\section*{The final state}

\textbf{Student.} The current keeps pushing atoms away from a void. Why should the void stop growing?

\textbf{Lecturer.} Because the displaced atoms stay in the wiring and build a stress that pushes back. Take a tree: a connected, loop-free set of thin wires of metal volume $v_{\rm tree}$ at uniform temperature $T$, whose walls and vias pass no atoms. Sources hold the currents fixed. Let $\sigma$ be the hydrostatic stress, positive in tension, $V$ the electric potential, $\Omega$ the atomic volume, $D$ the diffusivity and $e>0$ the elementary charge. The chemical potential of an atom is a constant minus $\Omega\sigma$. I count the effective valence $Z^*$ as positive, with the electron wind driving atoms toward higher potential. For uniform material parameters, the Einstein relation gives the atomic flux along a wire coordinate $x$:
\begin{equation}
J=\frac{D}{k_BT}\,\frac{\partial}{\partial x}\left(\sigma+\frac{eZ^*}{\Omega}V\right).
\label{eq:flux}
\end{equation}

\textbf{Student.} Nothing there ties the stress to the number of atoms moved.

\textbf{Lecturer.} Let $\theta$ be the volume of atoms added per unit wire volume. Cooling by $\Delta T$ from a stress-free state leaves a misfit $\varepsilon_T=3(\alpha-\alpha_s)\Delta T>0$, where $\alpha$ and $\alpha_s$ are the linear expansion coefficients of the metal and its surroundings. The metal has bulk modulus $K$, and the walls respond locally, changing the enclosed volume by the fraction $-\sigma/K_s$. For small strains the metal fills its enclosure when $\theta+\sigma/K-\varepsilon_T=-\sigma/K_s$, so
\begin{equation}
\sigma=\sigma_T-B\theta,\qquad \frac1B=\frac1K+\frac1{K_s},\qquad \sigma_T=B\varepsilon_T .
\label{eq:elastic}
\end{equation}
Now put a void of vanishing initial volume at node $c$ at time $t=0$. Assume that it stays open, is short compared with the wires, and holds the stress at its surface at zero. In the final state the flux is constant along each wire and zero at each closed end, so, working inward from the ends, it vanishes throughout. Equation~\eqref{eq:flux} then gives
\begin{equation}
\sigma=-\frac{eZ^*}{\Omega}\,(V-V_c),
\label{eq:final}
\end{equation}
where $V_c$ is the potential of the metal at the void surface. Conservation of atoms makes the void volume equal to $\int\theta\,dv$ over the tree:
\begin{equation}
v_\infty=\frac{v_{\rm tree}}{B}\left[\sigma_T+\frac{eZ^*}{\Omega}\,(V_{\rm avg}-V_c)\right],
\qquad V_{\rm avg}=\frac{1}{v_{\rm tree}}\int V\,dv .
\label{eq:void}
\end{equation}
An open void requires a positive bracket.

\section*{Dimensionless groups}

\textbf{Student.} That is a long list of parameters. How many act independently?

\textbf{Lecturer.} Take a T-junction whose three arms, each of length $L$ and cross-section $A$, meet at a point $c$ under the central via. Electrons enter there, and each arm carries a current density of magnitude $j$. With $x$ measured from $c$ and resistivity $\rho$, we have $V-V_c=\rho jx$, so the final stress is $-Gx$ with
\begin{equation}
G=\frac{eZ^*\rho j}{\Omega}.
\end{equation}
The problem is one-dimensional, so $v_\infty/A$ is a function of $L$, $\sigma_T$, $B$ and $G$. These five quantities contain two dimensions, length and stress, and Buckingham's theorem leaves three groups:
\begin{equation}
f=\frac{v_\infty}{3AL},\qquad \varepsilon_T=\frac{\sigma_T}{B},\qquad \varepsilon_E=\frac{GL}{2B}.
\end{equation}
Since $V_{\rm avg}-V_c=\rho jL/2$, Eq.~\eqref{eq:void} becomes $f=\varepsilon_T+\varepsilon_E$, free of the diffusivity. Define $\Lambda=\varepsilon_E/\varepsilon_T=L/L_\times$, with $L_\times=2\sigma_T/G$. Then
\begin{equation}
v_\infty=3AL\varepsilon_T\,(1+\Lambda)=\frac{3AGL^2}{2B}\left(1+\frac1\Lambda\right).
\end{equation}
For short arms, weak current or strong cooling, $\Lambda\ll1$: the void is thermal, scales as $L$, and has the relative correction $\Lambda$. For $\Lambda\gg1$ it scales as $jL^2$, with the relative correction $1/\Lambda$. The slope $d\ln v_\infty/d\ln L=(1+2\Lambda)/(1+\Lambda)$ passes through $3/2$ at the crossover $\Lambda=1$.

\textbf{Student.} On which side does a copper junction lie?

\textbf{Lecturer.} The compiled room-temperature values for copper are $C_{11}=$ 168.3~GPa and $C_{12}=$ 121.2~GPa (Blaschke), and $\alpha=$ 16.5~ppm/K (Kaye and Laby). I treat them as independent of temperature. For a cubic crystal $K=(C_{11}+2C_{12})/3$, here 137~GPa.

The following parameters are assumed, so the results belong to this model junction: $K_s=$ 35~GPa, $\alpha_s=$ 3~ppm/K, a stress-free temperature of 500~K, $Z^*=$ 1, $\Omega=$ 0.012~nm$^3$ and $\rho=$ 30~ohm\,nm. Take $T=$ 400~K, $L=$ 20~$\mu$m, $A=$ 0.02~$\mu$m$^2$ and $j=$ 20~mA/$\mu$m$^2$.

Then $B=$ 27.9~GPa and $\sigma_T=$ 113~MPa. The potential difference $V_{\rm avg}-V_c=$ 6~mV adds 80.1~MPa to the bracket. The strains are $\varepsilon_T=$ 0.405\% and $\varepsilon_E=$ 0.287\%, so the void takes 0.692\% of the tree, or 0.00831~$\mu$m$^3$. With $\Lambda=$ 0.710 the junction lies on the thermal side of the crossover length $L_\times=$ 28.2~$\mu$m.

\section*{Wall stiffness and void size}

\textbf{Student.} Stiffer walls raise $\sigma_T$. Shouldn't they enlarge the void?

\textbf{Lecturer.} They raise $B$ in the same proportion, leaving $\varepsilon_T$ unchanged. The stiffness acts through the current-driven term:
\begin{equation}
\varepsilon_E=\frac{GL}{2K_s}\left(1+\frac{K_s}{K}\right)=\frac{GL}{2K}\left(1+\frac{K}{K_s}\right).
\end{equation}
For $K_s\ll K$ the walls set this term, with the relative correction $K_s/K$. For $K_s\gg K$ the copper sets it, with the relative correction $K/K_s$, and the crossover is $K_s=K$. Our junction has $K_s/K=$ 0.256, and rigid walls would lower $f$ to 0.464\%.

\textbf{Student.} But $f$ grows without bound with $j$, and you integrate over metal that the void has removed.

\textbf{Lecturer.} Then let the void span the cross-section and extend a length $a=\phi L$ into each arm. A conducting liner on the walls carries the current past it, but no atoms. The remaining metal has $\sigma=-G(x-a)$. Keeping Eq.~\eqref{eq:elastic} linear, the balance $a=\int_a^L\theta\,dx$ reads
\begin{equation}
\phi=\varepsilon_T(1-\phi)+\varepsilon_E(1-\phi)^2 .
\end{equation}
Its root between zero and one is
\begin{equation}
\phi=1-\frac{2}{1+\varepsilon_T+\sqrt{(1+\varepsilon_T)^2+4\varepsilon_E}}
=f\,\bigl[1-(\varepsilon_T+2\varepsilon_E)+\dots\bigr],
\end{equation}
where the omitted terms in the bracket are of second order in the strains. The leading relative correction, $\varepsilon_T+2\varepsilon_E$, is the value of $\theta$ at the far ends in the short-void solution, here 0.980\%. It reaches order one together with the strain, so the large-void regime lies outside the small-strain premise. From now on I use $\phi=f$.

\section*{An unequal stem}

\textbf{Student.} Suppose the stem of the T carries no current. It sits at $V_c$ and lowers $V_{\rm avg}$, so a longer stem should shrink the void.

\textbf{Lecturer.} It also enlarges $v_{\rm tree}$. Keep the two crossbar arms, and give the stem the length $\lambda L$ and the current density $\gamma j$, with $\gamma<0$ for electrons flowing toward $c$. Then $v_{\rm tree}=(2+\lambda)AL$, and
\begin{equation}
V_{\rm avg}-V_c=\frac{\rho jL}{2}\,\frac{2+\gamma\lambda^2}{2+\lambda},
\qquad
\frac{v_\infty}{AL}=\varepsilon_T(2+\lambda)+\varepsilon_E(2+\gamma\lambda^2).
\label{eq:stem}
\end{equation}
At $\gamma=0$ the two changes cancel in the current-driven term, and the idle stem enlarges the void by $AL\lambda\varepsilon_T$. For any $\gamma$, this is the leading correction for a short stem. For a long stem with $\gamma\ne0$,
\begin{equation}
\frac{v_\infty}{AL}=\gamma\varepsilon_E\lambda^2\left[1+\frac{1}{\gamma\Lambda\lambda}+O(\lambda^{-2})\right].
\end{equation}
The stem's thermal and current-driven contributions are equal in magnitude at $\lambda=1/(|\gamma|\Lambda)$.

\textbf{Student.} Then I reverse the stem current and lengthen the stem until the void closes.

\textbf{Lecturer.} For $\gamma<0$ the volume in Eq.~\eqref{eq:stem} does reach zero, at
\begin{equation}
\lambda_0=\frac{1+\sqrt{1+8|\gamma|\Lambda(1+\Lambda)}}{2|\gamma|\Lambda}.
\end{equation}
But Eq.~\eqref{eq:final} now puts the tip of the stem under the tension $|\gamma|\lambda GL$. Let a new void open wherever the stress reaches a threshold $\sigma_n$, assumed to be 300~MPa. The final tip stress reaches it at $\lambda_n=\sigma_n/(|\gamma|GL)$. For $\gamma=-1$ we find $\lambda_n=$ 1.87, below $\lambda_0=$ 3.01. Between these lengths a second void opens and the single-void formula loses its premise, although it predicts a central void smaller than that of the equal-armed T.

\section*{Early and late times}

\textbf{Student.} Then the final volume may mislead me in the equal-armed T too. Could the void overshoot, or a second one open on the way?

\textbf{Lecturer.} Continuity, $\partial_t\theta=-\Omega\,\partial_xJ$, gives in each arm
\begin{equation}
\partial_t\sigma=\kappa\,\partial_x^2\sigma,\qquad \kappa=\frac{DB\Omega}{k_BT},
\end{equation}
with $\sigma=0$ at $x=0$, $\partial_x\sigma=-G$ at $x=L$, and $\sigma=\sigma_T$ initially. By the maximum principle $\sigma\le\sigma_T$, so no second void opens if $\sigma_T<\sigma_n$, which our junction satisfies. The flux obeys the same diffusion equation, with $\partial_xJ=0$ at the void and $J=0$ at the far end. It starts nonnegative, because both the wind and the stress step at $c$ drive atoms outward, and so it stays nonnegative. The void therefore grows monotonically, and $v_\infty$ bounds it.

\textbf{Student.} A bound does not tell me how fast it is approached.

\textbf{Lecturer.} Time adds one group, $\tau=\kappa t/L^2$. Put $\xi=x/L$, and let $s(\xi,p)$ be the Laplace transform of $\sigma/B$ with respect to $\tau$. It obeys $ps-\varepsilon_T=\partial_\xi^2s$, with $s=0$ at $\xi=0$ and $\partial_\xi s=-2\varepsilon_E/p$ at $\xi=1$. With $q=\sqrt p$,
\begin{equation}
s=\frac{\varepsilon_T}{q^2}\left[1-\frac{\cosh q(1-\xi)}{\cosh q}\right]-\frac{2\varepsilon_E\sinh q\xi}{q^3\cosh q}.
\end{equation}
Integrating $\varepsilon_T/p-s$ over $\xi$ gives the transform of the void fraction $F(\tau)$:
\begin{equation}
\hat F=\varepsilon_T\,\frac{\tanh q}{q^3}+\frac{2\varepsilon_E}{q^4}\left(1-\frac{1}{\cosh q}\right).
\end{equation}
At large $p$ this is $\varepsilon_Tp^{-3/2}+2\varepsilon_Ep^{-2}$ plus terms that decay at least as fast as $e^{-q}$, so for $\tau\ll1$
\begin{equation}
F=2\varepsilon_T\sqrt{\tau/\pi}+2\varepsilon_E\tau+O\bigl(e^{-1/(4\tau)}\bigr).
\end{equation}
The poles lie at $p=0$ and $p=-(n+\tfrac{1}{2})^2\pi^2$ for $n=0,1,\dots$, and the first two residues give, for $\tau\gg1$,
\begin{equation}
F=f-\frac{8}{\pi^2}\left(\varepsilon_T+\frac{4\varepsilon_E}{\pi}\right)e^{-\pi^2\tau/4}+O\bigl(e^{-9\pi^2\tau/4}\bigr).
\end{equation}
The two early terms cross at $\tau_\times=1/(\pi\Lambda^2)$, and saturation sets in at $\tau_1=4/\pi^2$. A stage of linear growth thus requires $\tau_\times\ll\tau_1$, or $\Lambda\gg\sqrt\pi/2$. Our junction has none, since $\tau_\times=$ 0.632 exceeds $\tau_1=$ 0.405. The relaxation time $4L^2/(\pi^2\kappa)$ is independent of the current and equals 31.0 days for an assumed $D=$ 1~nm$^2$/s.

\section*{Survival}

\textbf{Student.} A void that stops growing can still ruin the circuit.

\textbf{Lecturer.} So define survival as an added resistance that stays within a budget $\Delta R_*$, with no second void. Let the liner have a resistance $r>\rho/A$ per unit length. The three equal arms act in parallel, each with a gap $a=fL$, so
\begin{equation}
\Delta R=\frac{1}{3}\left(r-\frac{\rho}{A}\right)a .
\label{eq:dR}
\end{equation}
Growth is monotonic, so for $\sigma_T<\sigma_n$ the tree survives if
\begin{equation}
\varepsilon_TL+\frac{GL^2}{2B}\le a_*,\qquad a_*=\frac{3}{r-\rho/A}\,\Delta R_*.
\end{equation}
Solving the quadratic gives the longest surviving arm:
\begin{equation}
L_{\max}=\frac{a_*}{\varepsilon_T}\,\frac{2}{1+\sqrt{1+4y}},\qquad y=\frac{Ga_*}{2B\varepsilon_T^2}.
\end{equation}
Expansion in $y$ and in $y^{-1/2}$ gives
\begin{equation}
L_{\max}\simeq
\begin{cases}
\dfrac{a_*}{\varepsilon_T}\,(1-y), & y\ll1,\\[2ex]
\sqrt{\dfrac{2Ba_*}{G}}-\dfrac{\sigma_T}{G}, & y\gg1.
\end{cases}
\end{equation}
The leading terms meet at $y=1$. For weak current or a tight budget, the thermal misfit caps the length. For strong current or a loose budget, the limit is on $jL^2$.

\textbf{Student.} Yet the current enters $f$ through $jL$. Why isn't the limit on that product?

\textbf{Lecturer.} It is, if the budget is a fraction $\delta$ of the initial resistance $R_0=\tfrac{1}{3}\rho L/A$. With $\eta=rA/\rho$, Eq.~\eqref{eq:dR} gives $\Delta R/R_0=(\eta-1)f$, and the condition becomes
\begin{equation}
jL\le\frac{2\Omega B}{eZ^*\rho}\left(\frac{\delta}{\eta-1}-\varepsilon_T\right).
\end{equation}
No current or length meets it when $\delta<(\eta-1)\varepsilon_T$.

\textbf{Student.} Does our junction survive, then?

\textbf{Lecturer.} Assume $r=$ 400~ohm/$\mu$m. The gap $a=$ 138~nm adds 18.4~ohm to $R_0=$ 10~ohm. The thermal term alone gives $(\eta-1)\varepsilon_T=$ 1.08, so the junction fails any fractional budget below that value. An absolute budget of 25~ohm allows $a_*=$ 188~nm and gives $y=$ 1.65, above the crossover, which lies at $j=$ 12.1~mA/$\mu$m$^2$. Then $L_{\max}=$ 24.7~$\mu$m, against 46.5~$\mu$m at zero current, and the junction with arms of 20~$\mu$m survives under that budget.

The current density $j$ is varied in the figure, which shows $L_{\max}$ and its two leading terms at fixed $\Delta R_*=$ 25~ohm and $T=$ 400~K, with the cross-section, liner and materials unchanged. The full result bends from the thermal plateau at 46.5~$\mu$m toward a fall as $j^{-1/2}$ and lies below both terms, reaching only 62\% of their common value at the crossover. It meets our arm length at $j=$ 37.3~mA/$\mu$m$^2$, the largest current density that the junction survives.

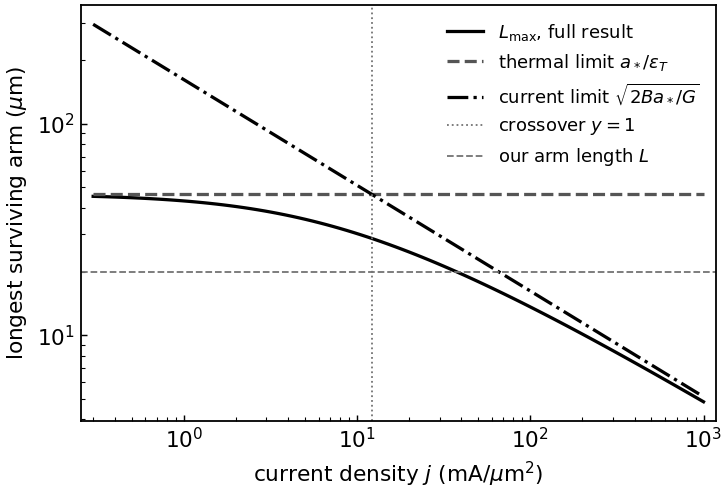

